A short conductor has three channels, all in series with the same resistor. The resistor lets the conductor's voltage respond to each passing charge, which lowers the differential conductance beyond ordinary voltage division. Adwoa and Mikkel are comparing this loss, calculated to first order in the circuit impedance, with the low-frequency current noise calculated at fixed voltage.

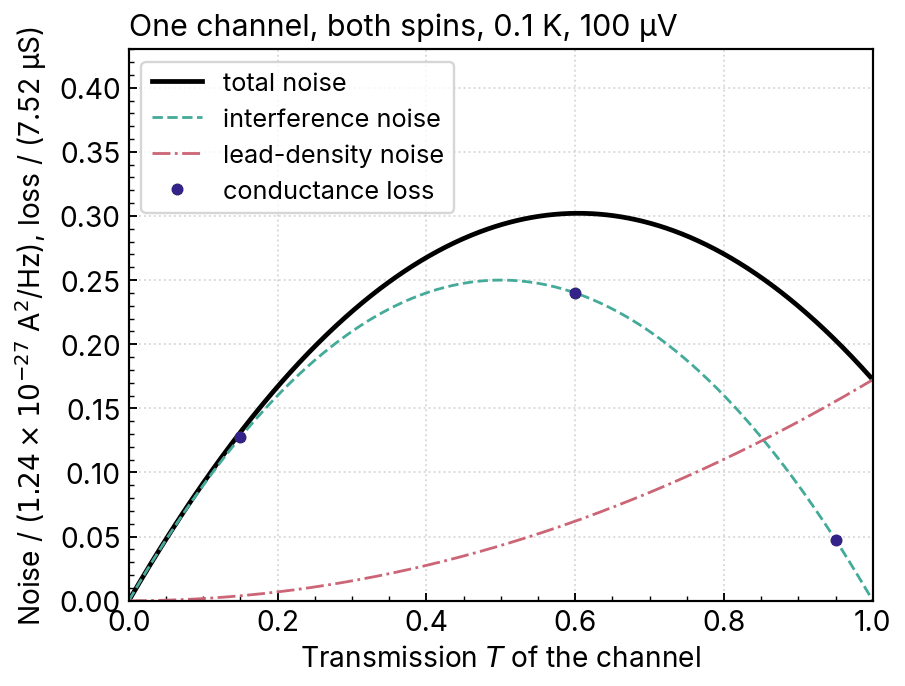

**Mikkel:** The noise doesn't predict the loss. Go from the leftmost dot to the rightmost: the black curve above them rises, but the dots fall. The noisier channel loses less.

**Adwoa:** I say it does predict it, and without any fitting to the dots. Start at the right edge, where the channel is fully open. What noise is left there?

**Mikkel:** About 0.17, all of it from the red curve.

**Adwoa:** That's thermal fluctuation in the electron densities arriving from the leads. Its contribution scales as $T^2$, so at $T=0.6$ it should be $0.36\times0.17\approx0.06$. Subtract that from the black curve.

**Mikkel:** $0.30-0.06=0.24$. That's where the middle dot sits.

**Adwoa:** Now do the same at 0.95.

**Mikkel:** Most of the noise goes, and I land close to that dot too. So the dots follow the teal curve. But why would the circuit ignore the red part?

**Adwoa:** It doesn't. Both parts shake the voltage, and the voltage shifts the relative phase of electrons from the two leads. Only the interference current feels that phase, and only interference noise is correlated with it. The density noise shakes the voltage too, but leaves the mean current alone.

**Mikkel:** Then a noise measurement could forecast a conductance measurement. For the middle channel, $0.24\times7.52\approx1.8$ µS lost.

**Adwoa:** Yes, once you know the circuit: its impedance enters the 7.52 µS, along with bias and temperature. The noise supplies the channel's share.

**Mikkel:** And a fully open channel can be noisy at 0.1 K yet have no such loss of its own.